Dear colleague,

I derive here the first Born cross sections for exciting hydrogen from $1s$ to $2s$ and $2p$, and then give you the numbers with which to test them on metastable $2s$ production at 54.4 eV.

## Premises

I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, wave numbers in $1/a_0$, energies in hartrees and cross sections in $a_0^2$. The results hold under four premises.

1. The motion is nonrelativistic, the forces are Coulomb forces, and the proton is infinitely heavy and fixed at the origin.
2. The projectile has unit mass and charge $\zeta$, with $\zeta=-1$ for an electron and $\zeta=+1$ for a positron. It is treated as distinguishable from the bound electron; exchange and positronium formation are left out.
3. The scattering amplitude is kept to first order in the interaction between projectile and atom. This is the Born premise.
4. The atom is free of external fields, and its state is counted directly after the collision. Population arriving later by radiative decay of higher levels is not included.

Let $\mathbf R$ be the position of the projectile and $\mathbf r$ that of the bound electron. The Hamiltonian is

$$H=-\tfrac12\nabla_R^2+\left(-\tfrac12\nabla_r^2-\frac1r\right)+V,\qquad V=\zeta\left(\frac1R-\frac1{|\mathbf R-\mathbf r|}\right).$$

I take the normalised atomic states with the phases

$$\psi_{1s}=\frac{e^{-r}}{\sqrt\pi},\qquad \psi_{2s}=\frac{(2-r)\,e^{-r/2}}{4\sqrt{2\pi}},\qquad \psi_{2p_0}=\frac{z\,e^{-r/2}}{4\sqrt{2\pi}}.$$

The other two $2p$ states have $x$ or $y$ in place of $z$. The ground state has energy $-1/2$ and these excited states have $-1/8$, so the excitation energy is $3/8$. For an incident energy $E>3/8$, energy conservation fixes the initial and final wave numbers:

$$k_i^2=2E,\qquad k_f^2=k_i^2-\tfrac34 .$$

## The amplitude

Expand the scattering state in atomic eigenstates, continuum included, as $\Psi=\sum_n\chi_n(\mathbf R)\psi_n(\mathbf r)$. Projecting the Schrödinger equation on the final state $n$ gives

$$(\nabla_R^2+k_f^2)\,\chi_n(\mathbf R)=2\,\langle n|V|\Psi\rangle ,$$

where the bracket is an integral over $\mathbf r$. The outgoing Green function of the operator on the left is $-e^{ik_f|\mathbf R-\mathbf R'|}/(4\pi|\mathbf R-\mathbf R'|)$. At your detector $R$ is large, and $|\mathbf R-\mathbf R'|\to R-\hat{\mathbf R}\cdot\mathbf R'$ in the exponent. The scattered wave therefore becomes $f_n\,e^{ik_fR}/R$, with

$$f_n=-\frac1{2\pi}\int e^{-i\mathbf k_f\cdot\mathbf R'}\,\langle n|V|\Psi\rangle\,d^3R',\qquad \mathbf k_f=k_f\hat{\mathbf R}.$$

The incident plane wave, of unit amplitude, carries the flux $k_i$. The scattered wave carries the current $k_f|f_n|^2$ per unit solid angle. Their quotient is

$$\frac{d\sigma_n}{d\Omega}=\frac{k_f}{k_i}\,|f_n|^2. \tag{1}$$

The amplitude already contains one factor $V$, so premise 3 replaces $\Psi$ by the unperturbed state $e^{i\mathbf k_i\cdot\mathbf R}\psi_{1s}$. With the momentum transfer $\mathbf q=\mathbf k_i-\mathbf k_f$,

$$f_n=-\frac1{2\pi}\int e^{i\mathbf q\cdot\mathbf R}\,\langle n|V|1s\rangle\,d^3R .$$

To do this integral I use, for $a>0$,

$$\int\frac{e^{-as}}{s}\,e^{i\mathbf q\cdot\mathbf s}\,d^3s=\frac{4\pi}{q}\int_0^\infty e^{-as}\sin qs\,ds=\frac{4\pi}{q^2+a^2}. \tag{2}$$

The transform of the Coulomb potential is defined as the limit $a\to0$, which is $4\pi/q^2$. For the second term of $V$, the shift $\mathbf s=\mathbf R-\mathbf r$ gives the same result multiplied by $e^{i\mathbf q\cdot\mathbf r}$. Since the atomic states are orthonormal,

$$f_n=\frac{2\zeta}{q^2}\left[F_n(\mathbf q)-\delta_{n,1s}\right],\qquad F_n(\mathbf q)=\langle n|e^{i\mathbf q\cdot\mathbf r}|1s\rangle . \tag{3}$$

The Kronecker delta is the contribution of the proton, and it vanishes for excitation. For an incident electron the excitation amplitude is thus $f_n=-2F_n/q^2$.

## The form factors

Applying $-\partial/\partial a$ to (2) gives the integral from which all the form factors $F_n$ that I need follow:

$$J(a,q)=\int e^{-ar}e^{i\mathbf q\cdot\mathbf r}\,d^3r=\frac{8\pi a}{(q^2+a^2)^2}.$$

Its derivatives are

$$\frac{\partial J}{\partial a}=\frac{8\pi(q^2-3a^2)}{(q^2+a^2)^3},\qquad \frac{\partial J}{\partial q}=-\frac{32\pi aq}{(q^2+a^2)^3}.$$

For $2s$ the product of wave functions is $(2-r)e^{-3r/2}/(4\sqrt2\,\pi)$. A factor $-r$ under the integral is produced by $\partial/\partial a$, so at $a=3/2$

$$F_{2s}=\frac{2J+\partial J/\partial a}{4\sqrt2\,\pi}=\sqrt2\;\frac{3(q^2+\frac94)+q^2-\frac{27}4}{(q^2+\frac94)^3}=\frac{4\sqrt2\,q^2}{(q^2+\frac94)^3}. \tag{4}$$

For $2p$ I choose the $z$ axis along $\mathbf q$. The states proportional to $x$ and $y$ then give integrands odd in $x$ or $y$, and their form factors vanish. For $2p_0$ the product of wave functions is $z\,e^{-3r/2}/(4\sqrt2\,\pi)$. A factor $z$ is produced by $-i\,\partial/\partial q$, so at $a=3/2$

$$F_{2p_0}=\frac{-i\,\partial J/\partial q}{4\sqrt2\,\pi}=\frac{6\sqrt2\,i\,q}{(q^2+\frac94)^3}. \tag{5}$$

A change of axis mixes the three $2p$ states by a unitary matrix and leaves the sum of their squared amplitudes unchanged. Hence $|F_{2p_0}|^2$ is also the sum over the three substates referred to your beam axis.

In the expansion $e^{iqz}=1+iqz+\dots$, the coefficient of $iq$ in $F_n$ is the dipole matrix element. Equation (5) gives $d=\langle2p_0|z|1s\rangle=2^7\sqrt2/3^5$. Equation (4) has no linear term, so $2s$ has no electric-dipole transition to the ground state; this is the sense in which it is metastable.

Inserting (4) and (5) in (3) and (1), and using $\zeta^2=1$, gives

$$\frac{d\sigma_{2s}}{d\Omega}=\frac{k_f}{k_i}\,\frac{128}{(q^2+\frac94)^6},\qquad \frac{d\sigma_{2p}}{d\Omega}=\frac{k_f}{k_i}\,\frac{288}{q^2\,(q^2+\frac94)^6}. \tag{6}$$

## Integration over angles

The scattering angle $\theta$ enters through

$$q^2=k_i^2+k_f^2-2k_ik_f\cos\theta .$$

At fixed energy $q\,dq=k_ik_f\sin\theta\,d\theta$, so after integration over the azimuth $d\Omega=2\pi q\,dq/(k_ik_f)$. As $\theta$ runs from $0$ to $\pi$, $q$ runs from $q_-=k_i-k_f$ to $q_+=k_i+k_f$. Therefore

$$\sigma_{2s}=\frac{256\pi}{k_i^2}\int_{q_-}^{q_+}\frac{q\,dq}{(q^2+\frac94)^6},\qquad \sigma_{2p}=\frac{576\pi}{k_i^2}\int_{q_-}^{q_+}\frac{dq}{q\,(q^2+\frac94)^6}.$$

Both integrals yield to the substitution

$$u=\frac{9/4}{q^2+9/4},\qquad q^2=\frac94\,\frac{1-u}{u},\qquad \frac{dq}{q}=-\frac{du}{2u(1-u)}.$$

Write $u_\pm=u(q_\pm)$, so that $0<u_+<u_-<1$. The numerical prefactors become $128\,(4/9)^5$ and $288\,(4/9)^6$, and both equal

$$C=\frac{2^{17}}{3^{10}}=4d^2 .$$

The $2s$ cross section is then

$$\sigma_{2s}=\frac{\pi C}{k_i^2}\int_{u_+}^{u_-}u^4\,du=\frac{\pi C}{5k_i^2}\left(u_-^5-u_+^5\right). \tag{7}$$

For $2p$ the integrand is $u^5/(1-u)=1/(1-u)-(1+u+u^2+u^3+u^4)$, which integrates term by term:

$$\sigma_{2p}=\frac{\pi C}{k_i^2}\left[G(u_-)-G(u_+)\right],\qquad G(u)=-\ln(1-u)-\sum_{j=1}^{5}\frac{u^j}{j}. \tag{8}$$

Equations (7) and (8) are the Born cross sections at any energy above threshold.

## High energies

As $E\to\infty$, the upper limit $q_+$ grows without bound, so $u_+\to0$ and $G(u_+)\to0$. For the lower limit,

$$q_-=\frac{k_i^2-k_f^2}{k_i+k_f}\simeq\frac{3}{8k_i},\qquad 1-u_-\simeq\frac49\,q_-^2\simeq\frac1{16k_i^2}.$$

Thus $u_-\to1$, and the sum in $G(u_-)$ tends to $1+\frac12+\frac13+\frac14+\frac15=\frac{137}{60}$. With $k_i^2=2E$,

$$\sigma_{2s}\simeq\frac{\pi C}{10E},\qquad \sigma_{2p}\simeq\frac{\pi C}{2E}\left[\ln(32E)-\frac{137}{60}\right]. \tag{9}$$

The difference between $1/E$ and $(\ln E)/E$ comes from the dipole matrix element. It makes the $2p$ integrand proportional to $d^2/q$ at small $q$, so the integral grows logarithmically as $q_-$ shrinks. The $2s$ integrand is proportional to $q$ there, and its integral tends to a constant.

## What you can test

Three consequences of (6) need no absolute calibration of your apparatus.

- **Charge.** Electrons and positrons of the same energy have equal cross sections, since $\zeta$ enters squared.
- **Shape.** The quantity $[(k_i/k_f)\,d\sigma_{2s}/d\Omega]^{-1/6}$ is linear in $q^2$ and extrapolates to zero at $q^2=-9/4$, at every energy. A constant calibration factor changes the slope and leaves this zero in place.
- **Branching.** At a given angle, the ratio of $2s$ to $2p$ excitation is $4q^2/9$.

A violation of any of these beyond your uncertainties shows that at least one of the four premises fails for your measurement. To attribute it to the Born premise, you must exclude the other three as its cause.

Elastic scattering supplies a scale against which to judge the $2s$ amplitude. Its form factor is $F_{1s}=J(2,q)/\pi=16/(q^2+4)^2$. For electrons, (3) then gives

$$f_{1s}=\frac{2(q^2+8)}{(q^2+4)^2},\qquad f_{2s}=-\frac{8\sqrt2}{(q^2+\frac94)^3}. \tag{10}$$

At large $q$ the elastic amplitude tends to the proton's term $2/q^2$. The excitation amplitude lacks that term, and at equal momentum transfer $|f_{2s}/f_{1s}|$ falls as $4\sqrt2/q^4$.

## Metastable production at 54.4 eV

The excitation takes 10.2 eV from the electron. In atomic units, $k_i$ = 2.000 and $k_f$ = 1.802, so the momentum transfer runs from $q_-$ = 0.197 to $q_+$ = 3.80. The limits of integration are $u_-$ = 0.9830 and $u_+$ = 0.1347. Equations (7) and (8) give

- $\sigma_{2s}$ = 0.102 $\pi a_0^2$, or 8.96 × 10⁻¹⁸ cm²;
- $\sigma_{2p}$ = 1.04 $\pi a_0^2$, or 9.16 × 10⁻¹⁷ cm².

The limiting form (9) for $2s$ lies 9.0 percent above (7) at this energy, so compare your data with (7). The angular distributions follow from (6):

| $\theta$ (degrees) | $q$ ($1/a_0$) | $d\sigma_{2s}/d\Omega$ ($a_0^2$/sr) | $d\sigma_{2p}/d\Omega$ ($a_0^2$/sr) | $2s/2p$ |
|---|---|---|---|---|
| 0 | 0.197 | 0.802 | 46.4 | 0.0173 |
| 15 | 0.533 | 0.435 | 3.44 | 0.126 |
| 30 | 1.00 | 0.0971 | 0.217 | 0.446 |
| 60 | 1.91 | 0.00276 | 0.00170 | 1.62 |
| 120 | 3.29 | 2.28 × 10⁻⁵ | 4.73 × 10⁻⁶ | 4.82 |
| 180 | 3.80 | 5.31 × 10⁻⁶ | 8.27 × 10⁻⁷ | 6.42 |

The two distributions cross at $q=3/2$, which is at $\theta$ = 46.1 degrees. Beyond that angle the premises predict more $2s$ than $2p$ atoms.

Compared with the $2s$ distribution, the $2p$ distribution is 58 times higher in the forward direction and 6.4 times lower at 180 degrees. The figure shows both, from (6) at 54.4 eV, on a logarithmic scale and with the crossing marked. They fall steadily with angle, the $2s$ curve by about five orders of magnitude, so backward angles add little to your integrated yield.

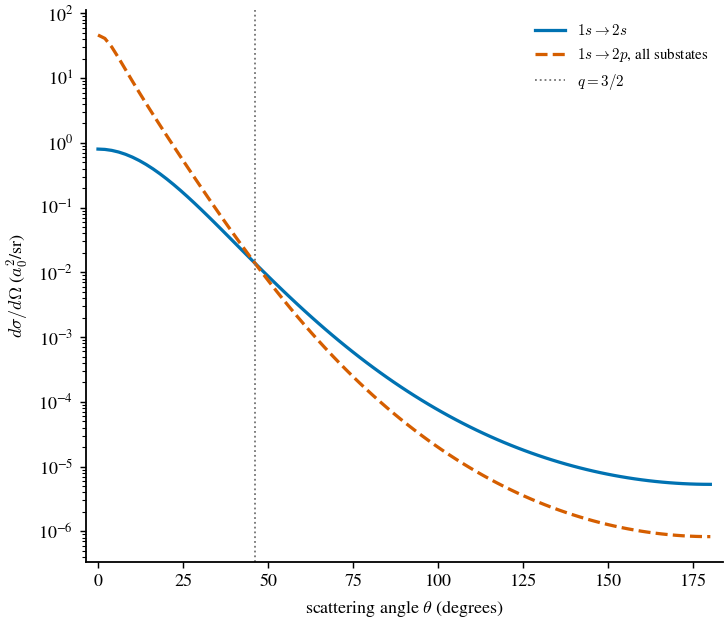

Replacing $u_-$ in (7) by its value at $\theta=\pi/2$, where $q^2=k_i^2+k_f^2$, gives the share of the backward hemisphere: 0.077 percent of $\sigma_{2s}$. A tenfold increase throughout that hemisphere would raise the integrated cross section by 0.69 percent.

At the momentum transfer belonging to 120 degrees, (10) gives $|f_{2s}|$ as 2.9 percent of $|f_{1s}|$. Suppose the omitted terms add to $f_{2s}$ an amplitude of that same small modulus, with relative phase $\varphi$. The differential cross section is then multiplied by $|1+e^{i\varphi}|^2=2+2\cos\varphi$, a factor between zero and four. Agreement of your integrated yield with 8.96 × 10⁻¹⁸ cm² to one percent would therefore leave room for a tenfold failure at backward angles, and you can test for that failure by comparing your differential cross section at 120 degrees with the Born value of 2.28 × 10⁻⁵ $a_0^2$/sr.